\section*{Mirror bow and finesse from two linewidths}

\subsection*{Problem}

A model Fabry--Perot filter has a fixed mirror and a movable polysilicon and nitride membrane mirror. It is lit uniformly at normal incidence at the wavelength $\lambda=1300$ nm. The gap has refractive index 1 and is scanned at fixed wavelength, and a detector collects all transmitted power. The membrane has a parabolic bow that stays the same during the scan.

The line is recorded through the full circular aperture of radius $R$, then through a concentric iris of radius $qR$ with $q=0.5$. The following readings are made up for this exercise and rounded as data are:

\begin{itemize}
\item full width at half maximum in gap, full aperture: $W_1=23.9$ nm;
\item the same width with the iris: $W_2=13.9$ nm;
\item peak transmission of the full aperture divided by that of the iris: $P=0.68$.
\end{itemize}

Transmission means transmitted power over the power incident on the open aperture, and each peak is taken at its own gap setting. The errors are independent, with standard deviation $\sigma=0.1$ nm for each width and 0.01 for $P$. Find the centre-to-edge bow $s$ over the full aperture and the finesse $F$ of the filter without bow. Use the widths for the inference and $P$ as a check.

\subsection*{Line of the bowed filter}

Let $s>0$ denote the magnitude of the bow. With the centre gap taken as the larger one, the local gap is
\begin{equation}
g(r)=\bar g+s\left(\frac12-\frac{r^2}{R^2}\right),
\end{equation}
where $\bar g$ is the area mean. Each area element is treated as a plane filter with the Lorentzian line
\begin{equation}
T=\frac{T_0}{1+[2(g-g_0)/w]^2},\qquad w=\frac{\lambda}{2F}.
\end{equation}
Here $g_0$ is the resonant gap, $w$ is the full width at half maximum, and $F$ is the gap period $\lambda/2$ divided by $w$. The values $T_0$ and $w$ are the same over the aperture.

Equal steps in $r^2$ cover equal areas, so the gap is uniformly distributed over an interval of length $s$. Define $y=2(\bar g-g_0)/w$ and $u=s/w=2Fs/\lambda$. The area average is then
\begin{equation}
\frac{\bar T(y)}{T_0}=\frac{1}{2u}\int_{-u}^{u}\frac{dz}{1+(y+z)^2}
=\frac{\arctan(y+u)-\arctan(y-u)}{2u}.
\end{equation}
Its derivative is negative for $y>0$ and the function is even, so the peak lies at $y=0$:
\begin{equation}
\frac{\bar T(0)}{T_0}=\frac{\arctan u}{u}.
\end{equation}
At half maximum the difference of the two arctangents equals $\arctan u$. This difference lies between $0$ and $\pi$, where the tangent takes each value once. Taking tangents gives
\begin{equation}
\frac{2u}{1+y^2-u^2}=u\quad\Longrightarrow\quad y^2=1+u^2 .
\end{equation}
The full width in gap is therefore $W_1=w\sqrt{1+u^2}$, or
\begin{equation}
W_1^2=w^2+s^2,\qquad
\frac{1}{F_{\mathrm{total}}^2}=\frac{1}{F^2}+\left(\frac{2s}{\lambda}\right)^2,
\end{equation}
with $F_{\mathrm{total}}=\lambda/(2W_1)$.

\subsection*{Inversion}

Inside the iris the bow is $q^2s$. The changed mean gap moves the peak and leaves the width formula intact, so $W_2^2=w^2+q^4s^2$. The two width equations are linear in $s^2$ and $w^2$:
\begin{equation}
s^2=\frac{W_1^2-W_2^2}{1-q^4},\qquad
w^2=\frac{W_2^2-q^4W_1^2}{1-q^4}.
\end{equation}
The data give $s=20.08$ nm and $w=12.96$ nm. Hence $F=\lambda/(2w)=50.1$, while the full aperture shows $F_{\mathrm{total}}=27.2$.

The transmission $\bar T/T_0$ is plotted against the offset of the mean gap over the open aperture from resonance, for $s=20.08$ nm, $w=12.96$ nm and $q=0.5$; the lines are even, so only one half is drawn. With the iris the line stays close to that of the filter without bow, with a peak of 0.95, while over the full aperture the bow lowers the peak to 0.64 and broadens the line clearly.

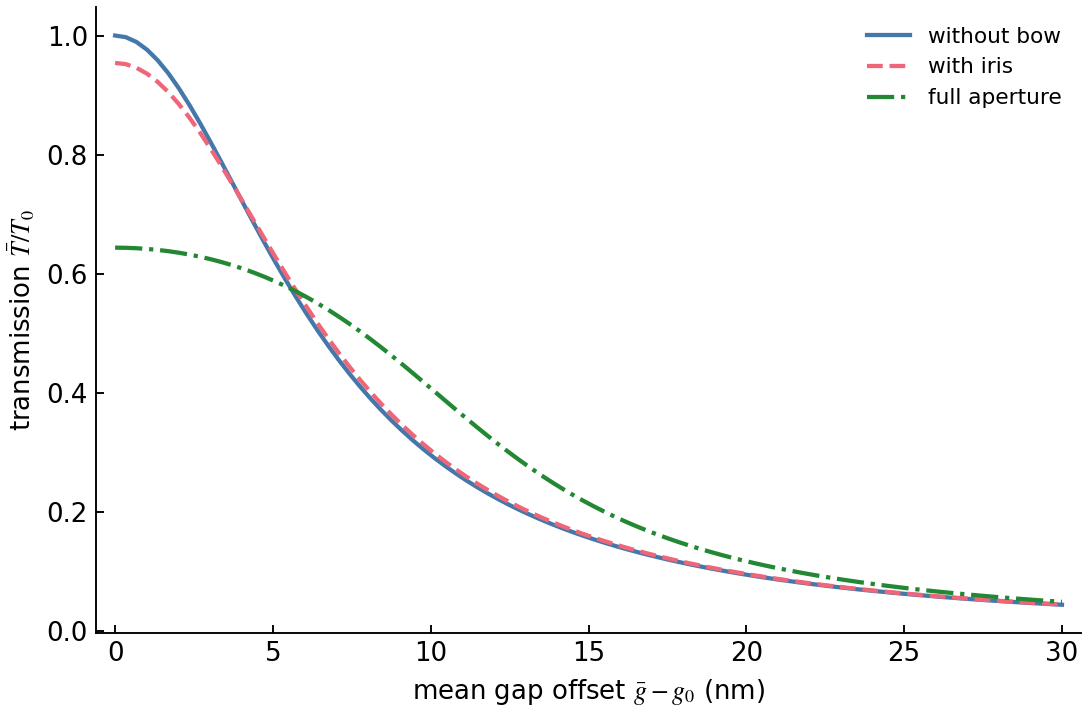

\subsection*{How the errors carry through}

Differentiating the inversion formulas gives, to first order,
\begin{equation}
ds=\frac{W_1\,dW_1-W_2\,dW_2}{(1-q^4)s},\qquad
dw=\frac{W_2\,dW_2-q^4W_1\,dW_1}{(1-q^4)w}.
\end{equation}
For independent width errors of equal standard deviation $\sigma$,
\begin{equation}
\sigma_s=\frac{\sigma\sqrt{W_1^2+W_2^2}}{(1-q^4)s},\qquad
\frac{\sigma_F}{F}=\frac{\sigma_w}{w}=\frac{\sigma\sqrt{W_2^2+q^8W_1^2}}{(1-q^4)w^2}.
\end{equation}
The results are
\begin{equation}
s=(20.08\pm 0.15)\ \mathrm{nm},\qquad
F=50.1\pm 0.4.
\end{equation}
For fixed $s$, $w$ and $\sigma$, both errors grow without bound as $q\to1$, because the two widths then carry the same information.

\subsection*{Check with the peak ratio}

The iris replaces $u$ by $q^2u$, and $T_0$ cancels in the ratio:
\begin{equation}
P=\frac{q^2\arctan u}{\arctan(q^2u)} .
\end{equation}
The errors of $s$ and $w$ are correlated, since both come from the same widths. The error of $u=s/w$ is therefore traced back to the data:
\begin{equation}
\frac{du}{u}=K\left(\frac{dW_1}{W_1}-\frac{dW_2}{W_2}\right),\qquad
K=\frac{W_1^2W_2^2}{(1-q^4)s^2w^2}.
\end{equation}
A common relative error in both widths cancels in $u$, though it rescales $s$ and $w$. With $G(v)=v/[(1+v^2)\arctan v]$, the predicted ratio has the error
\begin{equation}
\frac{\sigma_P}{P}=\left|G(u)-G(q^2u)\right|\,K\sigma\sqrt{\frac{1}{W_1^2}+\frac{1}{W_2^2}} .
\end{equation}
The widths give $u=1.55$ and predict $P=0.675\pm 0.004$. The reading is $0.68\pm 0.01$. The difference is smaller than the combined standard deviation of prediction and reading, so the third reading agrees with the inferred bow and finesse.